Self-sputtering runaway at a gold target: a two-site model and the growth-rate bound

QUESTION

A gold ion strikes a gold target. On average Π > 1 of the atoms it sputters are ionised and return to the target as ions, where each repeats the process. The gain Π is the product of sputtering yield, ionisation probability and return probability. The delay u runs from one impact to the impact of a returning ion.

Model. Sputtered atoms that will return leave along the target normal with speed v. A fraction p of them, 0 < p < 1, is ionised at a near site, a distance L from the target. The rest is ionised at a far site, at 2L. At its site each ion reverses its velocity without change of speed. The sheath has zero thickness: it supplies the impact energy and adds no delay. Π, p and v are independent of time and current.

Data. Atomic mass of gold m = 196.97 amu. Assumed model parameters: gain Π = 2, near-site fraction p = 0.5, distance L = 1 cm, kinetic energy in flight E = 5 eV.

(a) One ion strikes at t = 0. Find the mean number N_n of ions striking at later times.
(b) Find the growth rate γ and its value.
(c) For a general delay distribution with mean τ, prove γ ≥ ln(Π)/τ.
(d) Compare the two-site model with the bound and with exponentially distributed delays.
(e) How does γ depend on the ion mass?

SOLUTION

(a) Counting the ions

The near site gives a delay a = 2L/v, the far site a delay 2a. Impacts therefore occur at times t = na, with n = 0, 1, 2, … Ions striking at step n were released one or two steps earlier:

N_n = Π [p N_(n−1) + (1 − p) N_(n−2)] for n ≥ 1, with N_0 = 1 and N_(−1) = 0.

The trial solution N_n = rⁿ gives

r² = Πp r + Π(1 − p),

r± = ½ [Πp ± √(Π²p² + 4Π(1 − p))].

Matching the two starting values gives the closed form

N_n = (r₊ⁿ⁺¹ − r₋ⁿ⁺¹)/(r₊ − r₋).

Check: n = 0 gives 1, and n = 1 gives r₊ + r₋ = Πp, as the recurrence requires.

For the data, Πp = Π(1 − p) = 1. Each count is then the sum of the two before it, so the N_n are Fibonacci numbers. For example, N_7 = 21 and N_8 = 34.

(b) Growth rate

The product r₊r₋ = −Π(1 − p) is negative and the sum r₊ + r₋ = Πp is positive. Hence r₋ < 0 and |r₋| < r₊, so the r₊ term dominates at large n. At r = 1 the polynomial r² − Πp r − Π(1 − p) equals 1 − Π < 0, so r₊ > 1 and the count grows. Writing r₊ⁿ = exp(γna) gives

γ = ln(r₊)/a.

Numbers:
v = √(2E/m) = 2210 m/s
a = 2L/v = 9.04 µs
r₊ = 1.618
γ = 5.33 × 10⁴ s⁻¹

The factor exp(γt) reaches 10 after ln(10)/γ = 43.2 µs.

(c) General delays

Let f(u) be the delay distribution of the returning ions, normalised to 1, with finite mean τ and no weight at u = 0. Without an external source the ion current J obeys

J(t) = Π ∫₀^∞ f(u) J(t − u) du.

Inserting J ∝ exp(γt) gives the growth condition

Π F(γ) = 1, where F(γ) = ∫₀^∞ f(u) exp(−γu) du.

F falls continuously and strictly from F(0) = 1 towards 0. Since Π > 1, there is one real root γ, and it is positive. A complex rate s with Re s > γ satisfies |Π F(s)| ≤ Π F(Re s) < 1, so it cannot be a root. No exponential mode grows faster than γ.

The convex function exp(−γu) lies on or above its tangent at u = τ:

exp(−γu) ≥ exp(−γτ) [1 − γ(u − τ)].

Averaging over f removes the linear term, because the mean of u − τ is zero. Therefore

1/Π = F(γ) ≥ exp(−γτ), and hence γ ≥ ln(Π)/τ.

Equality holds when every delay equals τ. Any spread of delays makes the inequality strict, because the tangent touches the curve at u = τ alone.

(d) Comparison

For the two-site model F(γ) = p exp(−γa) + (1 − p) exp(−2γa). Setting r = exp(γa) in Π F(γ) = 1 and multiplying by r² returns the quadratic of part (a). The counting solution and the general condition thus give the same γ.

The mean delay is τ = pa + 2(1 − p)a = (2 − p)a = 13.6 µs.

For exponential delays, f(u) = exp(−u/τ)/τ, the transform is F(γ) = 1/(1 + γτ). The growth condition then gives γ = (Π − 1)/τ.

At equal Π and equal τ:

Single delay τ (the bound): γτ = ln Π = 0.6931; γ = 5.11 × 10⁴ s⁻¹
Two sites: γτ = (2 − p) ln r₊ = 0.7218; γ = 5.33 × 10⁴ s⁻¹
Exponential delays: γτ = Π − 1 = 1.000; γ = 7.38 × 10⁴ s⁻¹

The two-site rate exceeds the bound by 4.1 percent and lies below the exponential rate.

γτ is plotted against the gain Π for the three delay distributions, with p = 0.5 held fixed in the two-site model. All three curves start from zero at the threshold Π = 1 and separate as the gain rises. The two-site curve stays close above the bound, while the curve for exponential delays pulls away from both.

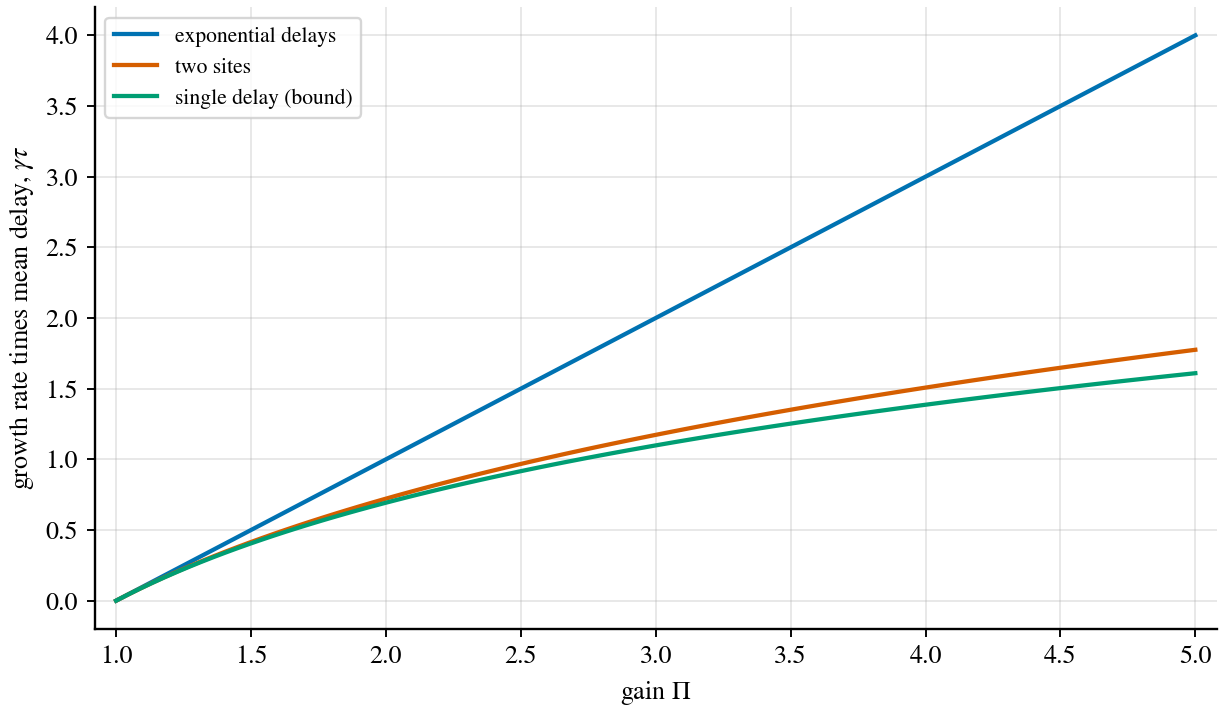

The excess over the bound can be read from the arrivals. At large n, the fraction of striking ions that came from the near site is

Π p N_(n−1)/N_n → Πp/r₊ = p r₊/(p r₊ + 1 − p).

This is larger than p because r₊ > 1. Its value is 0.618, against p = 0.5 among the ions at release. In a growing current the short cycles are over-represented at the target, since they stem from a later and larger generation.

The bound also limits the time in which exp(γt) grows tenfold: ln(10)/γ ≤ τ ln(10)/ln(Π) = 45.0 µs. The two-site value of part (b) satisfies this.

(e) Heavy, slow ions

Inserting a = 2L/v and v = √(2E/m) gives

γ = (ln(r₊)/L) √(E/(2m)).

At fixed E, L, Π and p, the rate is proportional to m^(−1/2). The mean delay is proportional to m^(1/2), so the bound ln(Π)/τ scales in the same way. A larger ion mass slows the runaway but leaves the ratio of γ to its bound unchanged. The threshold Π = 1 does not contain the mass explicitly.

RESULT

For Π > 1, γ is the real root of Π F(γ) = 1 and satisfies γ ≥ ln(Π)/τ, with equality for a single delay. The two-site model gives γ = ln(r₊)/a, strictly above the bound. Exponential delays give γ = (Π − 1)/τ.